\section{Optimum temperature for a fixed-time hydrogen passivation anneal}

A $P_{b0}$ centre at the Si(001)/SiO$_2$ interface is an interface silicon atom with an unpaired dangling orbital. Molecular hydrogen from forming gas can passivate it, and heat can break the resulting Si--H bond. Both reactions are taken to be thermally activated, dissociation with the larger activation energy. This section derives the temperature at which the fraction left unpassivated by an anneal of given duration is least.

\subsection*{Premises and conventions}

\begin{enumerate}
\item All centres are equivalent and independent. The two reactions are
\begin{equation}
P_{b0}+\mathrm{H_2}\rightarrow P_{b0}\mathrm{H}+\mathrm{H},\qquad
P_{b0}\mathrm{H}\rightarrow P_{b0}+\mathrm{H}.
\end{equation}
The released atomic hydrogen leaves the interface without reacting with another centre.
\item The concentration $[\mathrm{H_2}]$ at the interface is constant during the anneal and has the same value at every temperature compared. Passivation then has the first-order rate $k_p=k_f[\mathrm{H_2}]$, and dissociation has the first-order rate $k_d$.
\item The rates follow Arrhenius laws with constant prefactors,
\begin{equation}
k_p=\nu_p e^{-E_p/k_BT},\qquad k_d=\nu_d e^{-E_d/k_BT},\qquad E_d>E_p>0,
\label{eq:arr}
\end{equation}
where $T$ is the absolute temperature and $\nu_p=k_{f0}[\mathrm{H_2}]$, with $k_{f0}$ the prefactor of $k_f$.
\item The interface is held at $T$ for the time $t$. No reaction takes place during heating or cooling. At the start every centre is unpassivated.
\end{enumerate}

\subsection*{The unpassivated fraction}

Let $u$ be the fraction of centres that is unpassivated. Passivation removes from it at the rate $k_pu$, and dissociation adds to it at the rate $k_d(1-u)$:
\begin{equation}
\frac{du}{dt}=-k_pu+k_d(1-u)=k_d-(k_p+k_d)u,\qquad u(0)=1.
\end{equation}
The stationary value is $k_d/(k_p+k_d)$. The deviation from it decays at the rate $k_p+k_d$ and starts at $1-k_d/(k_p+k_d)=k_p/(k_p+k_d)$. Hence
\begin{equation}
u(t)=\frac{k_d+k_p\,e^{-(k_p+k_d)t}}{k_p+k_d}.
\label{eq:full}
\end{equation}
Two dimensionless quantities describe the anneal,
\begin{equation}
x=k_pt,\qquad r=\frac{k_d}{k_p},
\end{equation}
and in terms of them
\begin{equation}
u=\frac{r+e^{-(1+r)x}}{1+r}.
\label{eq:uxr}
\end{equation}

To simplify this expression, define $v=r+e^{-x}$. Subtraction gives
\begin{equation}
v-(1+r)u=e^{-x}\left(1-e^{-rx}\right).
\end{equation}
Since $0\le 1-e^{-rx}\le rx$ and $e^{-x}\le v$, the right-hand side lies between $0$ and $rx\,v$. Therefore
\begin{equation}
(1-rx)\,v\le(1+r)\,u\le v.
\end{equation}
For $r\ll1$ and $rx=k_dt\ll1$ this yields
\begin{equation}
u\simeq v=\frac{k_d}{k_p}+e^{-k_pt}.
\label{eq:approx}
\end{equation}
For $k_pt\gg1$ the first term is the fraction kept open by dissociation. The second term is the fraction that has not yet been passivated.

\subsection*{One variable in place of temperature}

At fixed $t$ and $[\mathrm{H_2}]$, $x$ rises monotonically with $T$, so it can serve as the variable in place of temperature. From \eqref{eq:arr}, $e^{-E_p/k_BT}=x/(\nu_pt)$. Raising this to the power
\begin{equation}
\gamma=\frac{E_d-E_p}{E_p}>0
\end{equation}
gives $e^{-(E_d-E_p)/k_BT}$, and so
\begin{equation}
r=A\,x^{\gamma},\qquad A=\frac{\nu_d}{\nu_p}\,(\nu_pt)^{-\gamma}.
\label{eq:r}
\end{equation}
It follows that $dr/d\ln x=\gamma r$. Temperature enters through
\begin{equation}
\frac{d\ln x}{dT}=\frac{E_p}{k_BT^2}>0,
\end{equation}
so a minimum in $x$ is a minimum in $T$.

\subsection*{The full fraction has one minimum}

Write $y=(1+r)x$. Its derivative is
\begin{equation}
\frac{dy}{d\ln x}=x(1+r)+\gamma rx=x\left[1+(1+\gamma)r\right].
\end{equation}
Differentiating \eqref{eq:uxr} by the quotient rule gives
\begin{align}
(1+r)^2\frac{du}{d\ln x}
&=\left(\gamma r-e^{-y}\frac{dy}{d\ln x}\right)(1+r)-\gamma r\left(r+e^{-y}\right)\nonumber\\
&=\gamma r\left(1-e^{-y}\right)-y\,e^{-y}\left[1+(1+\gamma)r\right]\nonumber\\
&=\gamma r\,y\,e^{-y}\left[\frac{e^y-1}{y}-\frac{1}{\gamma r}-\frac{1+\gamma}{\gamma}\right].
\label{eq:exactder}
\end{align}
The factor before the last bracket is positive, so the bracket fixes the sign. Its first term can be written as
\begin{equation}
\frac{e^y-1}{y}=\int_0^1e^{yq}\,dq,
\end{equation}
which increases with $y$, from $1$ at $y\to0$ without bound. Both $r$ and $y$ increase with $x$. The bracket therefore increases strictly with $x$. It tends to $-\infty$ as $x\to0$, because $1/(\gamma r)$ diverges, and to $+\infty$ as $x\to\infty$. It has one zero, where $du/d\ln x$ changes from negative to positive. This zero is the minimum of $u$, and it belongs to a finite temperature if it lies below $x=\nu_pt$, the limit of $x$ for $T\to\infty$.

\subsection*{The optimum condition}

At the zero of \eqref{eq:exactder},
\begin{equation}
\gamma r\left(e^{(1+r)x}-1\right)=(1+r)\,x\left[1+(1+\gamma)r\right].
\label{eq:exactcond}
\end{equation}
Its logarithm can be arranged as
\begin{equation}
\ln(\gamma r)+x-\ln x+\delta=0,
\end{equation}
\begin{equation}
\delta=rx+\ln\left(1-e^{-(1+r)x}\right)-\ln(1+r)-\ln\left[1+(1+\gamma)r\right].
\label{eq:delta}
\end{equation}
Every term of $\delta$ is small compared with one if
\begin{equation}
k_dt\ll1,\qquad e^{-k_pt}\ll1,\qquad \frac{E_d}{E_p}\,\frac{k_d}{k_p}\ll1,
\label{eq:valid}
\end{equation}
where $1+\gamma=E_d/E_p$ has been used. Under these premises $\delta$ is dropped, and $\gamma r=xe^{-x}$ remains. In the original quantities,
\begin{equation}
\boxed{(E_d-E_p)\,\frac{k_d}{k_p}=E_p\,k_pt\,e^{-k_pt},\qquad k_pt>1.}
\label{eq:result}
\end{equation}

The same equation follows from the simplified fraction $v$:
\begin{equation}
\frac{dv}{d\ln x}=\gamma r-x\,e^{-x}.
\end{equation}
A second differentiation, followed by insertion of $xe^{-x}=\gamma r$, gives at the stationary point
\begin{equation}
\frac{d^2v}{(d\ln x)^2}=\gamma^2r+(x-1)\,x\,e^{-x}=\gamma r\,(x-1+\gamma),
\end{equation}
which is positive for $x>1$. The restriction $k_pt>1$ in \eqref{eq:result} is needed when $\gamma<1$. With \eqref{eq:r} the condition reads $x^{1-\gamma}e^{-x}=\gamma A$. For $\gamma<1$ its left-hand side vanishes at $x\to0$ as well as at $x\to\infty$, so a root above $x=1$ is accompanied by another below $x=1-\gamma$. The curvature is negative at that lower root. It violates $e^{-x}\ll1$ and is discarded.

\subsection*{Solving for the temperature}

Inserting \eqref{eq:r} into the logarithm of $\gamma r=xe^{-x}$ gives an equation for the optimum value $x_*$ alone:
\begin{equation}
x_*-(1-\gamma)\ln x_*=C,\qquad
C=\gamma\ln(\nu_pt)+\ln\frac{\nu_p}{\gamma\nu_d}.
\label{eq:x}
\end{equation}
The left-hand side has the slope $1-(1-\gamma)/x_*$, which is positive for $x_*>1$, and it equals $1$ at $x_*=1$. For $C>1$ there is thus one root above $1$. The optimum temperature then follows from $x_*=\nu_pt\,e^{-E_p/k_BT_*}$, provided that $x_*<\nu_pt$:
\begin{equation}
T_*=\frac{E_p}{k_B\ln(\nu_pt/x_*)}.
\label{eq:T}
\end{equation}
At this temperature $e^{-x_*}=\gamma r_*/x_*$, where $r_*$ is the value of $r$ at $T_*$. The least unpassivated fraction is therefore
\begin{equation}
u_*\simeq r_*\left(1+\frac{\gamma}{x_*}\right).
\label{eq:umin}
\end{equation}
The two contributions to $u_*$ are not equal in general: the unfinished part is $\gamma/x_*$ times the dissociated part.

\subsection*{Dependence on time and hydrogen concentration}

A change of $t$ at fixed $\nu_p$ changes $C$ by $\gamma\,d\ln t$. Differentiation of \eqref{eq:x} gives
\begin{equation}
\frac{d\ln x_*}{d\ln t}=\frac{\gamma}{x_*-1+\gamma}.
\end{equation}
From \eqref{eq:T}, $E_p/k_BT_*=\ln(\nu_pt)-\ln x_*$, so that
\begin{equation}
\frac{dT_*}{d\ln t}=-\frac{k_BT_*^2}{E_p}\,\frac{x_*-1}{x_*-1+\gamma}<0.
\label{eq:slope}
\end{equation}
A longer anneal has a lower optimum temperature.

A change of $[\mathrm{H_2}]$ at fixed $t$ changes $C$ by $(1+\gamma)\,d\ln[\mathrm{H_2}]$. The same steps give
\begin{equation}
\frac{dT_*}{d\ln[\mathrm{H_2}]}=-\frac{k_BT_*^2}{E_p}\,\frac{x_*-2}{x_*-1+\gamma}.
\label{eq:hslope}
\end{equation}
For $x_*>2$ a higher hydrogen concentration also lowers the optimum temperature.

The gain from a longer anneal follows from the stationarity of $v$. Since $v$ does not change to first order with $T$ at $T_*$, its total derivative with respect to $\ln t$ equals the partial derivative at fixed $T$, which is $-x_*e^{-x_*}=-\gamma r_*$. Division by \eqref{eq:umin} gives
\begin{equation}
\frac{d\ln u_*}{d\ln t}=-\frac{\gamma x_*}{x_*+\gamma}.
\label{eq:gain}
\end{equation}
The least unpassivated fraction thus falls with time approximately as $t^{-\gamma}$ when $x_*\gg\gamma$.

\subsection*{Numerical illustration: $P_{b0}$ centres in forming gas}

Consider a model Si(001)/SiO$_2$ interface annealed in forming gas for 1800 s. The assumed activation energies are $E_p=$ 1.5 eV and $E_d=$ 2.8 eV. The assumed prefactors are $k_{f0}=$ 10⁻⁷ cm$^3$\,s$^{-1}$ and $\nu_d=$ 10¹³ s$^{-1}$, and the assumed hydrogen concentration at the interface is 5 × 10¹⁶ cm$^{-3}$. The results below belong to this model.

The passivation prefactor is $\nu_p=k_{f0}[\mathrm{H_2}]=$ 5.00 × 10⁹ s$^{-1}$, and the energies give $\gamma=$ 0.867. Equation \eqref{eq:x} has $C=$ 18.39 and the root $x_*=$ 18.78. Equation \eqref{eq:T} then gives
\begin{equation}
T_*=\text{647.2~K}.
\end{equation}
At this temperature $k_d/k_p=$ 1.51 × 10⁻⁷, and \eqref{eq:umin} gives the least unpassivated fraction $u_*=$ 1.58 × 10⁻⁷.

The premises \eqref{eq:valid} are met: $k_dt=$ 2.8 × 10⁻⁶, $e^{-k_pt}=$ 7.0 × 10⁻⁹ and $(E_d/E_p)(k_d/k_p)=$ 2.8 × 10⁻⁷. Direct minimisation of the full fraction \eqref{eq:full} over temperature gives 647.2 K.

The table shows the full fraction \eqref{eq:full} at the optimum and at steps of 20 K to either side.

\begin{center}
\begin{tabular}{cccc}
\hline
$T$ (K) & $k_pt$ & $k_d/k_p$ & $u$\\
\hline
607.2 & 3.19 & 3.24 × 10⁻⁸ & 0.0410\\
627.2 & 7.97 & 7.16 × 10⁻⁸ & 3.47 × 10⁻⁴\\
647.2 & 18.8 & 1.51 × 10⁻⁷ & 1.58 × 10⁻⁷\\
667.2 & 42.1 & 3.03 × 10⁻⁷ & 3.03 × 10⁻⁷\\
687.2 & 89.9 & 5.85 × 10⁻⁷ & 5.85 × 10⁻⁷\\
\hline
\end{tabular}
\end{center}

The minimum is asymmetric. An anneal 20 K too cold multiplies the unpassivated fraction by 2200, because the temperature acts through $k_pt$ in the exponent of $e^{-k_pt}$. An anneal 20 K too hot multiplies it by 1.92, through the ratio $k_d/k_p$. In this model an error of that size towards higher temperature costs less than the same error towards lower temperature.

Doubling the anneal time moves the optimum to 631.7 K and lowers the least unpassivated fraction to 8.87 × 10⁻⁸.

Anneals of 1800 s and 3600 s are compared in the figure through the full fraction \eqref{eq:full} as a function of temperature, with $[\mathrm{H_2}]$ fixed at 5 × 10¹⁶ cm$^{-3}$ and the ratio $k_d/k_p$ drawn alongside. On the cold side the longer anneal leaves fewer centres unpassivated, while on the hot side both curves merge with $k_d/k_p$ and the additional time brings no gain. The vertical lines mark $T_*$ from \eqref{eq:T} and fall at the minima of the full curves.

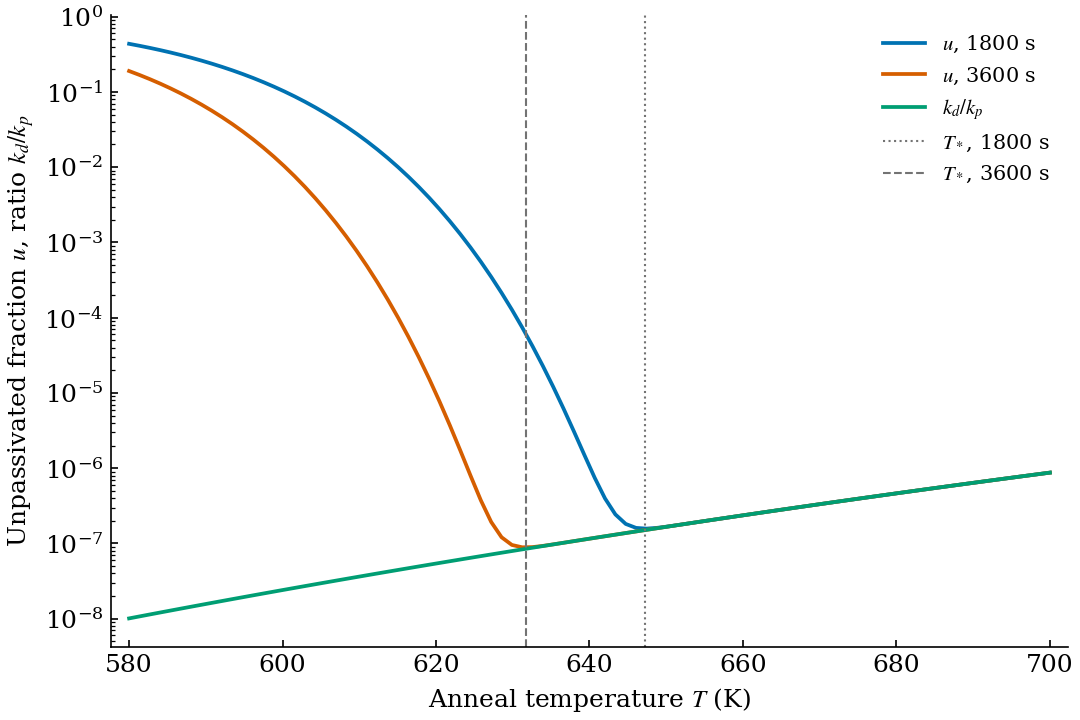

